\section*{Huang--Rhys factor from the configuration-coordinate diagram}

A localised defect has two electronic states, $g$ (ground) and $e$ (excited), whose equilibrium geometries differ. If their energy curves are parabolas of equal curvature, the displacement $\Delta Q$ between the minima and the angular frequency $\omega$ fix the Huang--Rhys factor
\begin{equation}
S=\frac{\omega\,\Delta Q^{2}}{2\hbar}. \label{eq:S}
\end{equation}
This page derives from $S$ the relaxation energy, the phonon satellites, the Stokes shift, the thermal line width and the barrier at the curve crossing.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The atoms move along the straight line between the two equilibrium geometries $\mathbf R_i^{g}$ and $\mathbf R_i^{e}$. All other vibrations are left out.
\item The Born--Oppenheimer approximation holds, and the two surfaces do not mix, even at their crossing.
\item Both surfaces are harmonic along the line and have the same $\omega>0$.
\item The electronic transition dipole does not depend on the geometry (Condon approximation).
\item Before each optical transition the vibration is in thermal equilibrium on the initial surface, at the same temperature $T$ for absorption and emission.
\end{enumerate}

The mass-weighted coordinate $Q$ is defined by
\begin{equation}
\mathbf R_i(Q)=\mathbf R_i^{g}+\frac{Q}{\Delta Q}\left(\mathbf R_i^{e}-\mathbf R_i^{g}\right),\qquad
\Delta Q^{2}=\sum_i m_i\left|\mathbf R_i^{e}-\mathbf R_i^{g}\right|^{2}, \label{eq:dQ}
\end{equation}
with $\Delta Q>0$. The ground minimum is at $Q=0$ and the excited minimum at $Q=\Delta Q$. Differentiating with respect to time gives the kinetic energy
\begin{equation}
\frac12\sum_i m_i|\dot{\mathbf R}_i|^{2}
=\frac{\dot Q^{2}}{2\,\Delta Q^{2}}\sum_i m_i\left|\mathbf R_i^{e}-\mathbf R_i^{g}\right|^{2}
=\frac12\dot Q^{2}.
\end{equation}
The masses are thus contained in $Q$, and no further mass appears in the potentials
\begin{equation}
E_g(Q)=\tfrac12\omega^{2}Q^{2},\qquad
E_e(Q)=E_0+\tfrac12\omega^{2}(Q-\Delta Q)^{2}. \label{eq:surfaces}
\end{equation}
Here $E_0>0$ is the energy from minimum to minimum. Both surfaces have the zero-point energy $\hbar\omega/2$, so $E_0$ is also the energy of the zero-phonon line.

\subsection*{2. Relaxation energy}

A vertical transition changes the electronic state at fixed $Q$. After absorption at $Q=0$, the energy released on the way to the excited minimum is
\begin{equation}
E_e(0)-E_e(\Delta Q)=\tfrac12\omega^{2}\Delta Q^{2}=S\hbar\omega\equiv\lambda, \label{eq:lambda}
\end{equation}
where the second equality is Eq.~\eqref{eq:S} multiplied by $\hbar\omega$. After emission at $Q=\Delta Q$, the ground surface releases $E_g(\Delta Q)-E_g(0)$, which is the same $\lambda$. Thus $S$ is the relaxation energy on either surface in units of the phonon energy.

\subsection*{3. Phonon satellites at zero temperature}

Let $P$ be the momentum conjugate to $Q$, and let $a$ be the ladder operator of the ground surface, with $[a,a^\dagger]=1$ and
\begin{equation}
Q=\sqrt{\frac{\hbar}{2\omega}}\,(a+a^\dagger),\qquad
H_g=\tfrac12P^{2}+E_g(Q)=\hbar\omega\left(a^\dagger a+\tfrac12\right).
\end{equation}
Expanding the square in $E_e$ gives
\begin{equation}
H_e=H_g+V,\qquad V=E_0+\lambda-\omega^{2}\Delta Q\,Q. \label{eq:V}
\end{equation}
Since $\omega^{2}\Delta Q\sqrt{\hbar/(2\omega)}=\hbar\omega\sqrt S$, this becomes
\begin{equation}
H_e=E_0+\hbar\omega\left(b^\dagger b+\tfrac12\right),\qquad b=a-\sqrt S .
\end{equation}
The shift by a number leaves the commutator unchanged, $[b,b^\dagger]=1$, so $b$ is the ladder operator of the excited surface.

The lowest ground-surface state obeys $a|0_g\rangle=0$, hence $b|0_g\rangle=-\sqrt S\,|0_g\rangle$. Taking the product with $\langle n_e|$ and using $\langle n_e|b=\sqrt{n+1}\,\langle (n+1)_e|$ yields
\begin{equation}
\sqrt{n+1}\,\langle (n+1)_e|0_g\rangle=-\sqrt S\,\langle n_e|0_g\rangle .
\end{equation}
Iteration from $n=0$ gives
\begin{equation}
\langle n_e|0_g\rangle=\frac{(-\sqrt S)^{n}}{\sqrt{n!}}\,\langle 0_e|0_g\rangle .
\end{equation}
The squared overlaps sum to one, which requires $|\langle0_e|0_g\rangle|^{2}=e^{-S}$. The satellite at $E_0+n\hbar\omega$ therefore has the Poisson weight
\begin{equation}
w_n=|\langle n_e|0_g\rangle|^{2}=e^{-S}\frac{S^{n}}{n!}. \label{eq:poisson}
\end{equation}
The mean phonon number created in absorption is $\sum_n n\,w_n=S$.

The cumulant form follows by summing the exponential series:
\begin{equation}
G(t)=\sum_{n=0}^{\infty}w_n\,e^{-i(E_0+n\hbar\omega)t/\hbar}
=\exp\left[-\frac{iE_0t}{\hbar}+S\left(e^{-i\omega t}-1\right)\right]. \label{eq:cumulant}
\end{equation}
Expanding the exponent to second order in $t$ identifies the mean energy $E_0+S\hbar\omega$ and the variance $S(\hbar\omega)^{2}$ at zero temperature.

\subsection*{4. Mirror symmetry at any temperature}

Let $p_m$ be the thermal population of vibrational level $m$. The level spacing is the same on both surfaces, so the same $p_m$ applies to either initial state. The normalised line shapes are
\begin{align}
A_{\mathrm{abs}}(E)&=\sum_{m,n}p_m|\langle n_e|m_g\rangle|^{2}\,
\delta\left(E-E_0-(n-m)\hbar\omega\right),\\
A_{\mathrm{em}}(E)&=\sum_{m,n}p_m|\langle n_g|m_e\rangle|^{2}\,
\delta\left(E-E_0+(n-m)\hbar\omega\right).
\end{align}
They correspond to the absorption coefficient divided by $E$, and to the spontaneous photon rate per energy interval divided by $E^{3}$, with refractive index and local-field factor taken as constant. The sums define functions on the whole energy axis; photon lines are those with $E>0$.

Define the reflection $\Pi$ about the midpoint of the two minima by $(\Pi\psi)(Q)=\psi(\Delta Q-Q)$. It preserves $P^{2}$ and exchanges $Q^{2}$ with $(Q-\Delta Q)^{2}$, so
\begin{equation}
\Pi H_g\Pi=H_e-E_0 .
\end{equation}
The levels of a one-dimensional oscillator are non-degenerate. Hence $\Pi$ maps $|m_g\rangle$ to $|m_e\rangle$ and $|n_e\rangle$ to $|n_g\rangle$, up to phase factors. Because $\Pi$ is unitary,
\begin{equation}
|\langle n_e|m_g\rangle|^{2}=|\langle n_g|m_e\rangle|^{2}.
\end{equation}
Term by term, the two line shapes then satisfy
\begin{equation}
A_{\mathrm{em}}(E_0-\varepsilon)=A_{\mathrm{abs}}(E_0+\varepsilon). \label{eq:mirror}
\end{equation}
Absorption and emission are mirror images about the zero-phonon energy.

\subsection*{5. Centroids, Stokes shift and width}

Let $\varepsilon_m=\hbar\omega(m+\tfrac12)$ be the energy of $|m_g\rangle$. The states $|n_e\rangle$ form a complete set, so the absorption centroid is
\begin{equation}
\bar E_{\mathrm{abs}}
=\sum_m p_m\langle m_g|H_e-\varepsilon_m|m_g\rangle
=\sum_m p_m\langle m_g|V|m_g\rangle .
\end{equation}
Each $|m_g\rangle$ has definite parity about $Q=0$, so $\langle m_g|Q|m_g\rangle=0$. Equation~\eqref{eq:V} gives the absorption centroid, and Eq.~\eqref{eq:mirror} gives the emission centroid:
\begin{equation}
\bar E_{\mathrm{abs}}=E_0+S\hbar\omega,\qquad
\bar E_{\mathrm{em}}=E_0-S\hbar\omega. \label{eq:centroids}
\end{equation}
Their difference is the centroid Stokes shift
\begin{equation}
\bar E_{\mathrm{abs}}-\bar E_{\mathrm{em}}=2S\hbar\omega, \label{eq:stokes}
\end{equation}
independent of temperature under the stated premises.

For the second moment, $(H_e-\varepsilon_m)|m_g\rangle=V|m_g\rangle$ gives
\begin{equation}
\langle m_g|(H_e-\varepsilon_m)^{2}|m_g\rangle=\langle m_g|V^{2}|m_g\rangle .
\end{equation}
Subtracting the squared centroid leaves the variance $\sigma^{2}=\omega^{4}\Delta Q^{2}\langle Q^{2}\rangle$, where $\langle\cdot\rangle$ is the thermal average. By the virial theorem the potential energy is half the total, so $\langle m_g|Q^{2}|m_g\rangle=(\hbar/\omega)(m+\tfrac12)$. With $z=e^{-\hbar\omega/k_BT}$ and $p_m=(1-z)z^{m}$,
\begin{equation}
\sum_m p_m\left(m+\tfrac12\right)=\frac{z}{1-z}+\frac12
=\frac12\coth\frac{\hbar\omega}{2k_BT}.
\end{equation}
Therefore
\begin{equation}
\sigma^{2}=S(\hbar\omega)^{2}\coth\frac{\hbar\omega}{2k_BT}. \label{eq:width}
\end{equation}
The mirror relation gives emission the same $\sigma$. As $T\to0$ the hyperbolic cotangent tends to one and the variance from Eq.~\eqref{eq:cumulant} is recovered.

\subsection*{6. Crossing barrier}

The surfaces cross where $E_g(Q_c)=E_e(Q_c)$. The quadratic terms cancel, leaving
\begin{equation}
\omega^{2}\Delta Q\,Q_c=E_0+\lambda .
\end{equation}
Subtracting $\omega^{2}\Delta Q^{2}=2\lambda$ from both sides gives
\begin{equation}
Q_c-\Delta Q=\frac{E_0-\lambda}{\omega^{2}\Delta Q}. \label{eq:qc}
\end{equation}
The crossing energy measured from the excited minimum is
\begin{equation}
E_b=\tfrac12\omega^{2}(Q_c-\Delta Q)^{2}
=\frac{(E_0-\lambda)^{2}}{2\omega^{2}\Delta Q^{2}}
=\frac{(E_0-S\hbar\omega)^{2}}{4S\hbar\omega}. \label{eq:barrier}
\end{equation}
This is the classical barrier on the potential curve, without zero-point energy. For $E_0>\lambda$ the crossing lies beyond the excited minimum, on the side away from the ground minimum.

Vertical absorption from $Q=0$ reaches the excited surface at height $\lambda$ above its minimum. For $E_0>\lambda$, the condition $E_b>\lambda$ means $(E_0-\lambda)^{2}>4\lambda^{2}$, or
\begin{equation}
E_0>3\lambda. \label{eq:dkr}
\end{equation}
A classical particle released at rest at that point then cannot reach the crossing.

\subsection*{7. Illustration: an anion-vacancy centre in a model gate oxide}

Consider an F-type centre, an electron bound at an anion vacancy, in a model gate oxide. The following parameters are assumed: four equivalent neighbours of mass 28 amu each move by 0.20 \AA{} between the two equilibrium geometries, the phonon energy is $\hbar\omega=$ 40 meV, and $E_0=$ 3.0 eV. The temperature is 300 K.

Equation~\eqref{eq:dQ} has four equal terms, so
\begin{equation}
\Delta Q=\sqrt{4m}\,d,
\end{equation}
where $m$ is the neighbour mass and $d$ its displacement. This gives $\Delta Q=$ 2.12 amu$^{1/2}$\,\AA. Equation~\eqref{eq:S} then yields $S=$ 21.4, and the relaxation energy on each surface is $S\hbar\omega=$ 0.857 eV.

The remaining results for this model centre are:
\begin{itemize}
\item absorption centroid, Eq.~\eqref{eq:centroids}: 3.86 eV;
\item emission centroid, Eq.~\eqref{eq:centroids}: 2.14 eV;
\item Stokes shift, Eq.~\eqref{eq:stokes}: 1.71 eV;
\item standard deviation of each line shape, Eq.~\eqref{eq:width}: 0.230 eV;
\item crossing barrier above the excited minimum, Eq.~\eqref{eq:barrier}: 1.34 eV.
\end{itemize}

The emission line shape is defined on the whole energy axis. Cantelli's inequality bounds its weight at $E\le0$ by $\sigma^{2}/(\sigma^{2}+\bar E_{\mathrm{em}}^{2})=$ 0.0114.

Here $3\lambda=$ 2.57 eV is smaller than $E_0$, so condition~\eqref{eq:dkr} is met: the point reached by vertical absorption from $Q=0$ lies below the crossing.

The plot below shows the two potential curves of this model centre against $Q/\Delta Q$, with $E_0=$ 3.0 eV and $S\hbar\omega=$ 0.857 eV held fixed. Vertical lines mark the geometries of absorption from $Q=0$ and emission from $Q=\Delta Q$, and the crossing at $Q_c=$ 2.25 $\Delta Q$. The crossing lies beyond the excited minimum and higher than the excited curve at $Q=0$.

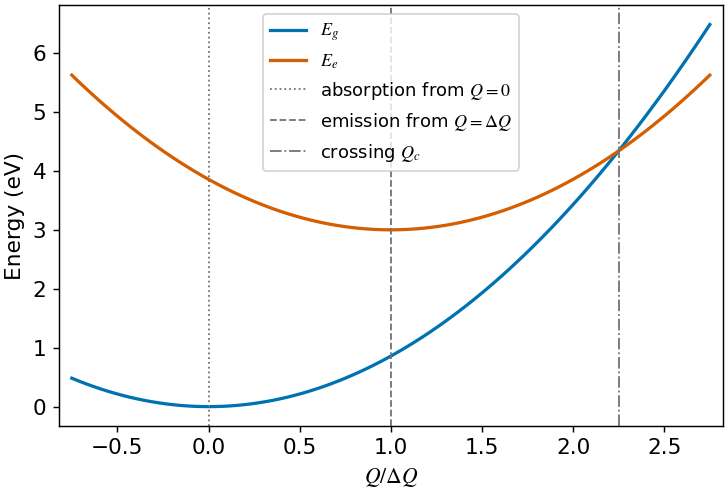

